# Wilson–Wells extrapolation: limits and scaling for a model HCl fundamental

## 1. Prove the theorem and find its leading error

**Premises.** A uniform gas of column density $x$ (molecules per area) transmits the fraction $e^{-k(\nu)x}$ at wavenumber $\nu$. The cross-section $k$ is integrable, obeys $0\le k\le k_m$, and stays fixed as $x$ varies. The source is flat across the slit function $g\ge0$, which has unit area. The slit average, true intensity and apparent intensity are

$$\langle f\rangle(\nu)=\int g(\nu-\nu')f(\nu')\,d\nu',\qquad A=\int k\,d\nu,\qquad B=\frac1x\int\Phi\,d\nu,$$

where $\Phi=-\ln\langle e^{-kx}\rangle$.

**Inequality.** Jensen's inequality gives $\langle e^{-kx}\rangle\ge e^{-x\langle k\rangle}$, so $\Phi\le x\langle k\rangle$. Since $\int\langle k\rangle\,d\nu=A$, it follows that $B\le A$.

**Error.** The first three $x$-derivatives of $\Phi$ are the mean, minus the variance, and the third central moment of $k$ under the normalised weight proportional to $g\,e^{-kx}$. The mean therefore cannot rise with $x$, which gives $|\Phi''|\le k_m\langle k\rangle$ and $|\Phi'''|\le k_m^2\langle k\rangle$. Taylor's theorem and integration over $\nu$ yield

$$B=A-\frac x2\int\left(\langle k^2\rangle-\langle k\rangle^2\right)d\nu+\mathcal R,\qquad |\mathcal R|\le\frac{(k_mx)^2}{6}A, \tag{1}$$

$$0\le1-\frac BA\le\frac{k_mx}{2}.$$

Thus $B\to A$ as $x\to0$, whatever the slit width. For Lorentzian lines of half-width at half maximum $\gamma$ and fixed total intensity, $k_m\le A/\pi\gamma$. Pressure broadening then also drives $B$ to $A$, because $1-B/A\le xA/2\pi\gamma$.

## 2. Find the dimensionless groups

The band is modelled as an infinite comb of Lorentzian lines with spacing $d$, equal strength $S$ and half-width $\gamma$. The slit is rectangular, of full width $w$. Integrals now run over one period, so $A=S$. Equation (1) still holds because slit averaging preserves the integral over a period.

The strength $S$ has the dimension of wavenumber divided by column density. The ratio $B/A$ is unchanged by two independent rescalings: multiplying $S$ while dividing $x$ by one factor, and multiplying $S,d,\gamma,w$ by another. Five parameters therefore leave three groups:

$$u=\frac{Sx}{d},\qquad \beta=\frac{2\pi\gamma}{d},\qquad r=\frac wd .$$

Here $u$ is the mean optical depth. With $\theta=2\pi\nu/d$, Poisson summation of the Lorentzians gives $k=(S/d)P$, where

$$P=1+2\sum_{n=1}^\infty e^{-n\beta}\cos n\theta=\frac{\sinh\beta}{\cosh\beta-\cos\theta}.$$

## 3. Vary the slit width

The slit multiplies harmonic $n$ by $\sin(n\pi r)/n\pi r$. Parseval's theorem turns (1) into $B/A=1-\epsilon_r+O(u^2)$, with

$$\epsilon_r=u\sum_{n=1}^\infty e^{-2n\beta}\left[1-\frac{\sin^2 n\pi r}{(n\pi r)^2}\right].$$

**Wide slit.** As $r\to\infty$, and also at every positive integer $r$, this equals

$$\epsilon=\frac{u}{e^{2\beta}-1}=\frac u2(\coth\beta-1). \tag{2}$$

The difference $\epsilon-\epsilon_r$ lies between zero and $u(\pi r)^{-2}\sum_n e^{-2n\beta}/n^2$.

**Narrow slit.** As $r\to0$ the bracket becomes $(n\pi r)^2/3$, so

$$\epsilon_r\simeq\frac{u\pi^2r^2\cosh\beta}{12\sinh^3\beta}.$$

For $\beta\ll1$ this is $\epsilon\,w^2/24\gamma^2$. The two asymptotes cross at $w_c=\sqrt{24}\,\gamma$, so for narrow lines the line width sets the resolution required.

## 4. Solve the low-resolution case

From here on $r$ is a positive integer. The slit average is then the period average, and the transmission $\bar T=\langle e^{-uP}\rangle$ is independent of $\nu$.

The substitution $\tan(\varphi/2)=\coth(\beta/2)\tan(\theta/2)$ gives $d\varphi=P\,d\theta$ and $P=(\cosh\beta+\cos\varphi)/\sinh\beta$. Hence

$$-\frac{d\bar T}{du}=\langle Pe^{-uP}\rangle=e^{-u\coth\beta}I_0\!\left(\frac{u}{\sinh\beta}\right),$$

where $I_n$ denotes a modified Bessel function. Integration gives

$$\frac BA=-\frac{\ln\bar T}{u},\qquad \bar T=1-\int_0^u e^{-s\coth\beta}I_0\!\left(\frac{s}{\sinh\beta}\right)ds. \tag{3}$$

## 5. Vary the optical path

**Small $u$.** The same substitution gives $\langle P^2\rangle=\coth\beta$ and $\langle P^3\rangle=(3\coth^2\beta-1)/2$. The third central moment is thus $\tfrac32(\coth\beta-1)^2$. It enters $B/A$ with the factor $u^2/6$, so

$$\frac BA=1-\epsilon+\epsilon^2+O(u^3),\qquad \frac AB=1+\epsilon+O(u^3). \tag{4}$$

Linear extrapolation from two paths leaves a quadratic error:

$$2B(x)-B(2x)=A\left[1-2\epsilon^2+O(u^3)\right].$$

Extrapolating the reciprocal removes that term, since $2/B(x)-1/B(2x)=[1+O(u^3)]/A$.

**Large $u$.** The minimum of $P$ is $t=\tanh(\beta/2)$, midway between lines. Near it,

$$P\simeq t+\frac{t(\theta-\pi)^2}{4\cosh^2(\beta/2)}.$$

Laplace's method gives $\bar T\simeq e^{-ut}\cosh(\beta/2)/\sqrt{\pi ut}$, and therefore

$$\frac BA=t+\frac1{2u}\ln\frac{\pi ut}{\cosh^2(\beta/2)}+O(u^{-2}).$$

The apparent intensity falls to the floor $At$, set by the absorption between the lines.

## 6. Vary the line width and locate the crossovers

**Large $\beta$ at fixed $u$.** Expand $\ln\bar T$ in powers of $e^{-\beta}$. Odd powers vanish, because the shift $\theta\to\theta+\pi$ is equivalent to reversing the sign of $e^{-\beta}$. The first harmonic gives

$$\frac BA=1-ue^{-2\beta}+O(e^{-4\beta}).$$

By (2), the first-order error changes from $u/2\beta$ to $ue^{-2\beta}$ around $2\beta=1$, that is, $\gamma=d/4\pi$.

**Small $\beta$ at fixed $z=u/\beta$.** Put $s=y\sinh\beta$ in (3) and use

$$\frac{d}{dz}[zf(z)]=e^{-z}I_0(z),\qquad f(z)=e^{-z}[I_0(z)+I_1(z)].$$

Then $1-\bar T=uf(z)[1+O(\beta^2)]$, and expanding the logarithm gives

$$\frac BA=f(z)+\frac{\beta z}{2}f(z)^2+O(\beta^2). \tag{5}$$

The Bessel expansions give $f\simeq1-z/2$ for $z\ll1$ and $f\simeq\sqrt{2/\pi z}\,(1-1/8z)$ for $z\gg1$.

**Small $\beta$ at fixed $u\beta$.** Inserting $I_0(y)\simeq e^y/\sqrt{2\pi y}$ and $\cosh\beta-1\simeq\beta^2/2$ into (3) gives $\bar T\to\operatorname{erfc}\sqrt{u\beta/2}$. This joins the square-root law to the floor.

Narrow lines therefore have three regimes:

| Regime | Range | Leading $B/A$ |
|---|---|---|
| Thin lines | $u\ll\beta$ | $1$ |
| Opaque line centres | $\beta\ll u\ll1/\beta$ | $\sqrt{2\beta/\pi u}$ |
| Opaque gaps | $u\gg1/\beta$ | $\beta/2$ |

Neighbouring asymptotes cross at $u_1=2\beta/\pi$ and $u_2=8/\pi\beta$, or

$$x_1=\frac{4\gamma}{S},\qquad x_2=\frac{4d^2}{\pi^2\gamma S}.$$

## 7. Evaluate for the HCl model

Take $d$ = 20 cm$^{-1}$ and $w$ = 40 cm$^{-1}$. The absorber is an ideal gas at partial pressure $p_a$ = 1 kPa and temperature $T$ = 300 K, in a cell of length $L$ = 10 cm. The line strength is assumed to be $S$ = 3 × 10⁻¹⁹ cm per molecule. The width is assumed to follow $\gamma=bp$ at total pressure $p$, with an assumed $b$ = 0.5 cm$^{-1}$ MPa$^{-1}$. All results below belong to this model.

The column density is $x=p_aL/k_BT$ = 2.41 × 10¹⁸ cm$^{-2}$, so $u$ = 0.0362.

| $p$ (MPa) | $\beta$ | First order, $1-\epsilon$ | Narrow lines, (5) | $B/A$ from (3) |
|---|---|---|---|---|
| 0.1 | 0.0157 | -0.1347 | 0.4979 | 0.4979 |
| 1 | 0.157 | 0.9019 | 0.9114 | 0.9108 |
| 3 | 0.471 | 0.9769 | 0.9798 | 0.9774 |
| 10 | 1.57 | 0.9984 | 1.0063 | 0.9984 |

Equation (5) matches (3) within one part in a thousand in the first row, and $1-\epsilon$ does so in the last. In the first row $z$ = 2.31: the line centres are saturated although $u<1$, and the first-order estimate is negative.

**Crossovers.** At 0.1 MPa, $w_c$ = 0.245 cm$^{-1}$. The columns $x_1$ and $x_2$ correspond to cell lengths of 2.76 cm and 448 m. The condition $2\beta=1$ is reached at 3.18 MPa.

The full result (3) follows the square-root law only between $x_1$ and $x_2$, levelling off towards $B/A=1$ in shorter cells and towards the floor $\beta/2$ = 0.00785 in longer ones. The figure shows this by plotting $B/A$ and its three asymptotes against cell length, with $p$ = 0.1 MPa ($\beta$ = 0.0157), $p_a$ = 1 kPa and $T$ = 300 K held fixed.

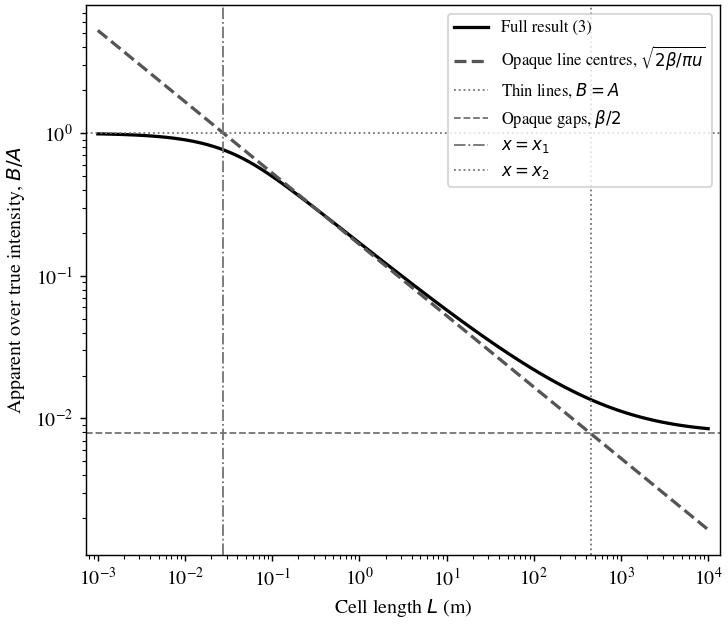

**Reaching a tolerance.** A first-order error $\epsilon=\delta$, with $\delta$ = 0.01, requires $\beta=\tfrac12\ln(1+u/\delta)$ by (2). This means a total pressure of 4.87 MPa in the given cell. Alternatively, the cell can be shortened to 0.881 mm at 0.1 MPa. Equation (3) gives $B/A$ = 0.9901 and 0.9901 for these two choices.

**Extrapolation.** Linear extrapolation from lengths $L$ and $2L$ recovers the fraction 0.630 of $A$ at 0.1 MPa, and 0.985 at 1 MPa. At the latter pressure, the reciprocal extrapolation based on (4) comes closer, giving 0.999.